## Question

**What angle does the undercut front make in PMMA over a faster copolymer layer?**

I am modelling the development of a two-layer resist. The PMMA on top dissolves at a rate $R_1$, and the copolymer below it dissolves at a larger rate $R_2$. A trench with a vertical wall has been opened through both layers. The copolymer recedes sideways and uncovers the underside of the PMMA, so the developer also attacks the PMMA from below and cuts a bevel into the overhang.

For my model I assume $R_1$ = 0.6 nm/s, $R_2$ = 1.0 nm/s and an upper layer $h_1$ = 150 nm thick. I develop for 60 s, counted from the moment the trench is open.

What angle $q$ does the bevel make with the interface? I have one velocity along the interface and one across it, so I am tempted to add them as perpendicular components and take the tangent. Is that legitimate, and if not, how much does it matter?

## Answer

Adding them as perpendicular components is wrong. The angle of the steady front obeys

$$\sin q=\frac{R_1}{R_2},$$

because $R_1$ is the speed of the bevel along its own normal, and that normal is tilted.

### Model and conventions

The interface is the plane $z=0$, with the upper layer in $0<z<h_1$ and the lower layer below it on an insoluble substrate. At $t=0$ the resist fills $x>0$, and the developer touches the wall $x=0$ and the top surface $z=h_1$. Nothing depends on the third coordinate. The premises are these:

- Each layer is uniform and isotropic. A surface in contact with developer recedes along its normal at that layer's constant rate, with $0<R_1<R_2$.
- The interface is sharp, the rates are the same under the overhang as in the open trench, and the remaining resist neither swells nor bends.
- The time satisfies $t<h_1/R_1$, so the developer has not come through the upper layer from the top.

The wall of the lower layer then stands at $x=R_2t$. Call the point $(R_2t,0)$ the *tip*. The bevel starts at the tip and rises towards the trench, and $q$ is the opening angle of the developer-filled wedge between the bevel and the plane $z=0$. A *steady* front is one that is at rest in the frame moving with the tip. Vectors are written as $(x,z)$, and $r=R_1/R_2$.

### The wrong attempt

**The argument in this section is wrong, and so is its result.** Its angle is called $q_{\rm w}$ to keep it apart from the true one.

Go to the frame of the tip. There the resist drifts towards the trench with velocity

$$\mathbf v_{\rm drift}=(-R_2,\;0).\tag{W1}$$

Once the tip has passed, the underside of the upper layer is uncovered and dissolves upwards, so its velocity relative to the resist is taken to be

$$\mathbf v_{\rm diss}=(0,\;R_1).\tag{W2}$$

The front is at rest in this frame, so the total velocity of a surface point has to lie along the front:

$$\mathbf v_{\rm drift}+\mathbf v_{\rm diss}=(-R_2,\;R_1)\quad\text{is parallel to the bevel.}\tag{W3}$$

Reading off the slope gives

$$\tan q_{\rm w}=\frac{R_1}{R_2}\qquad\textbf{(wrong)},\tag{W4}$$

and in the frame of the substrate the bevel would be the line

$$z_{\rm w}(x,t)=R_1\left(t-\frac{x}{R_2}\right)\qquad\textbf{(wrong)}.\tag{W5}$$

With your assumed rates this makes the angle 31.0°.

### The symptom

**The resulting front does not move at the rate that was put in.** In a time $dt$ the line (W5) shifts by $R_2\,dt$ along $x$. The perpendicular distance between its old and new positions is $R_2\sin q_{\rm w}\,dt$, so its normal speed is

$$R_2\sin q_{\rm w}=\frac{R_1R_2}{\sqrt{R_1^2+R_2^2}}=R_1\cos q_{\rm w}<R_1 .$$

For your model this is 0.514 nm/s, although the upper layer was defined to dissolve at 0.6 nm/s. The speed of a surface of the upper layer has also come to depend on $R_2$, a property of the other material. Both facts contradict the first premise.

**Equal rates give a quicker test.** Nothing in (W1) to (W4) uses $R_1<R_2$, so set $R_1=R_2=R$. The stack is now one homogeneous block, in which a vertical wall stays vertical, and the front above $z=0$ should make the angle $\pi/2$ with that plane. The attempt gives $\pi/4$. A plane inclined at $\pi/4$ and receding at the normal speed $R$ cuts $z=0$ at a point that travels at $\sqrt2\,R$. It cannot stay attached to a tip that travels at $R$, so it is not a steady front.

### The faulty line

The fault is in **(W2)**. Line (W1) is a change of frame, and the parallelism demanded in (W3) is the meaning of "steady". Line (W2), however, gives the surface the velocity of a *horizontal* underside, while the conclusion (W4) says that the underside is tilted. The direction of the dissolution velocity depends on the unknown angle and cannot be fixed beforehand.

To see what the attempt has confused, take any plane front of inclination $q$ and normal speed $v_n$. Its unit normal, pointing into the resist, is

$$\mathbf n=(\sin q,\;\cos q),$$

and with a suitable origin of time its equation is

$$x\sin q+z\cos q=v_nt.\tag{1}$$

The point where it cuts a fixed horizontal line moves at a speed $v_x$, and the point where it cuts a fixed vertical line moves at a speed $v_z$. Equation (1) gives

$$v_x=\frac{v_n}{\sin q},\qquad v_z=\frac{v_n}{\cos q},\qquad \frac1{v_n^2}=\frac1{v_x^2}+\frac1{v_z^2}.\tag{2}$$

For $0<q<\pi/2$ both of these crossing speeds exceed $v_n$, so they are not components of the normal velocity. It is their reciprocals that add in quadrature.

The relation $\tan q=v_z/v_x$ is true, and so is $v_x=R_2$. The attempt sets $v_z=R_1$, whereas the premise says $v_n=R_1$. At fixed $x$ the bevel really climbs at $R_1/\cos q$.

### The mended derivation

Replace (W2) by $\mathbf v_{\rm diss}=R_1\mathbf n$. The total velocity in the frame of the tip becomes

$$\mathbf v=(R_1\sin q-R_2,\;R_1\cos q).$$

It lies along the front when it has no normal component:

$$\mathbf v\cdot\mathbf n=R_1\sin^2q-R_2\sin q+R_1\cos^2q=R_1-R_2\sin q=0 .$$

Therefore

$$\boxed{\;\sin q=\frac{R_1}{R_2}\;}\tag{3}$$

and the bevel is the line

$$z(x,t)=(R_2t-x)\tan q,\qquad \tan q=\frac{R_1}{\sqrt{R_2^2-R_1^2}}.\tag{4}$$

The three velocities still form a right triangle, but the right angle lies between $R_1\mathbf n$ and $\mathbf v$. The hypotenuse is $R_2$, and the legs are $R_1$ and $|\mathbf v|=\sqrt{R_2^2-R_1^2}$. The attempt made $R_2$ a leg.

Both symptoms have gone. The normal speed is $R_2\sin q=R_1$, and $q\to\pi/2$ as $R_1\to R_2$. For $R_1>R_2$ equation (3) has no solution, in agreement with (2): the foot of a plane front in the upper layer moves at $R_1$ or faster and cannot stay with a slower tip.

### Why this front forms from a vertical wall

The argument above supposed a straight, steady bevel. The Huygens–Fermat principle removes that supposition. For isotropic rates that do not change in time, a point dissolves at the least travel time over all paths from the initial surface, each piece of a path being covered at the local rate.

A path that starts on the top surface needs at least $h_1/R_1$ to reach the interface, which is later than the times considered. A path from the wall needs at least $s/R_2$ to reach $x=s$, since no rate exceeds $R_2$, and a horizontal path in the lower layer attains this bound. The lower wall thus stays vertical, and the interface point $(s,0)$ is uncovered at the time $s/R_2$.

Now take a point $(x,z)$ in the upper layer. Paths that stay in this layer give the arrival times $x/R_1$ from the wall and $(h_1-z)/R_1$ from the top. The fastest path that leaves the interface for the last time at $(s,0)$ takes

$$f(s)=\frac{s}{R_2}+\frac{\rho}{R_1},\qquad \rho=\sqrt{(x-s)^2+z^2}.$$

Its derivatives are

$$f'(s)=\frac1{R_2}-\frac{x-s}{R_1\rho},\qquad f''(s)=\frac{z^2}{R_1\rho^3}>0 .$$

The minimum therefore lies where $(x-s)/\rho=R_1/R_2$. With $q$ defined by (3), this is at $s_*=x-z\tan q$, where $\rho=z/\cos q$. Provided $s_*\ge0$, the arrival time by this route is

$$T=\frac{x-z\tan q}{R_2}+\frac{z}{R_1\cos q}=\frac{x}{R_2}+\frac{z\cos q}{R_1},\tag{5}$$

where the second form uses $1/R_2=\sin q/R_1$. Setting $T=t$ reproduces the line (4), so the bevel is straight and has the angle (3) from the start.

The bevel runs from the tip to the wall of the upper layer, which has receded to $x=R_1t$. The length $L$ of the overhang and the height $z_c$ of the corner between bevel and wall are

$$L=(R_2-R_1)\,t,\qquad z_c=L\tan q=R_1t\sqrt{\frac{R_2-R_1}{R_2+R_1}}.\tag{6}$$

Along the bevel $s_*$ is smallest at this corner, where it equals $R_1R_2t/(R_1+R_2)$. That is positive, so the proviso in (5) is met on the whole bevel. The top surface has meanwhile sunk to $h_1-R_1t$, and (6) holds while some vertical wall remains, that is, while $R_1t+z_c<h_1$.

### The size of the error

The following values belong to the model with your assumed rates and thickness. After 60 s the tip is at $x$ = 60 nm and the upper wall at $x$ = 36 nm, which leaves an overhang of $L$ = 24 nm. These three lengths do not involve the angle and are the same in both treatments. The sum $R_1t+z_c$ is 54 nm, less than $h_1$, so (6) applies.

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Angle of the bevel | 31.0° | 36.9° |
| Normal speed of the bevel (nm/s) | 0.514 | 0.600 |
| Rate of climb at fixed $x$ (nm/s) | 0.600 | 0.750 |
| Height of the corner (nm) | 14.4 | 18 |
| Height of the remaining vertical wall (nm) | 99.6 | 96 |

The attempt makes the angle too small by 5.91°. By (5), the point that it places at the corner after 60 s has already dissolved at 55.2 s.

For general rates, $\tan q_{\rm w}=r=\sin q$, so at every $x$ along the bevel

$$\frac{z_{\rm w}}{z}=\frac{\tan q_{\rm w}}{\tan q}=\cos q=\sqrt{1-r^2}.$$

The height of the bevel is too low by the fraction $1-\sqrt{1-r^2}$, which is 20 % in your model. The error in the angle is

$$q-q_{\rm w}=\arcsin r-\arctan r=\frac{r^3}{2}+O(r^5)$$

in radians. Its derivative, $(1-r^2)^{-1/2}-(1+r^2)^{-1}$, is positive for $0<r<1$, so the error grows steadily from zero and tends to $\pi/4$ as the rates become equal.

The true angle $q$ and the attempt's $q_{\rm w}$ rise together at small $r$ and then part, $q$ climbing steeply to a right angle at $r=1$ while $q_{\rm w}$ reaches only half of one. The plot shows both angles and their difference in degrees against $r$, the only parameter on which they depend. The vertical line marks your model, $r$ = 0.60, where the error is 5.91°.

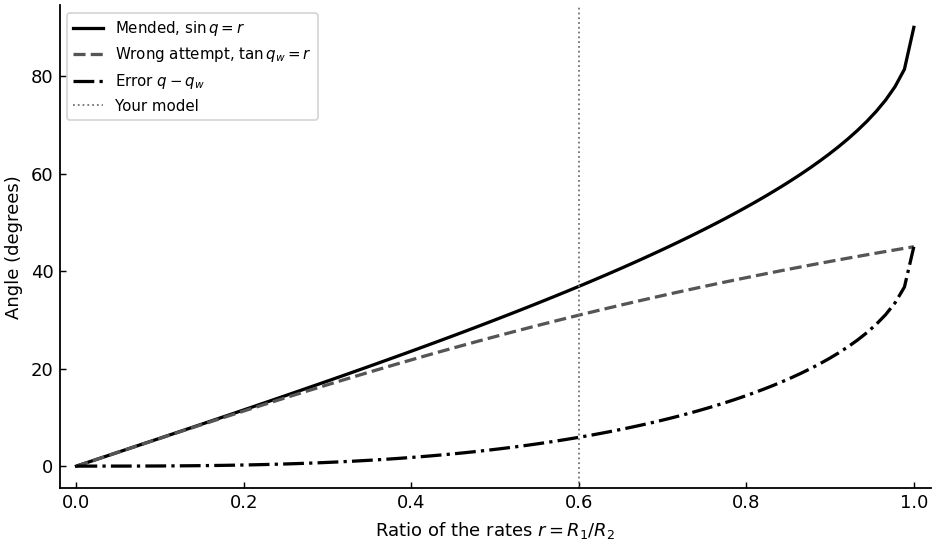

| $r=R_1/R_2$ | $q$ | $q_{\rm w}$ | $q-q_{\rm w}$ | Height deficit |
|---|---|---|---|---|
| 0.1 | 5.74° | 5.71° | 0.0286° | 0.501 % |
| 0.3 | 17.5° | 16.7° | 0.758° | 4.61 % |
| 0.6 | 36.9° | 31.0° | 5.91° | 20 % |
| 0.9 | 64.2° | 42.0° | 22.2° | 56.4 % |

Both formulas reduce to $q\approx r$ for small $r$, so a leading-order check with a very fast lower layer does not expose the slip. The height deficit stays below a chosen fraction $\varepsilon$ when $r<\sqrt{\varepsilon(2-\varepsilon)}$. For a tolerance of 5 % this requires $r$ below 0.312.

The slip also spoils a rate inferred from a profile. Suppose you know $R_1$, read the true angle $q$ from a cross-section and solve (W4) for the lower rate. You obtain

$$R_2'=\frac{R_1}{\tan q}=R_2\cos q,$$

which in your model is 0.800 nm/s instead of 1.0 nm/s. The overhang depends on the difference of the rates, so the predicted $(R_2'-R_1)\,t$ is 12 nm, half of the true 24 nm. For $q>\pi/4$, that is $r>1/\sqrt2$, the same procedure gives $R_2'<R_1$ and declares the lower layer to be the slower one, although its faster dissolution is what produced the undercut.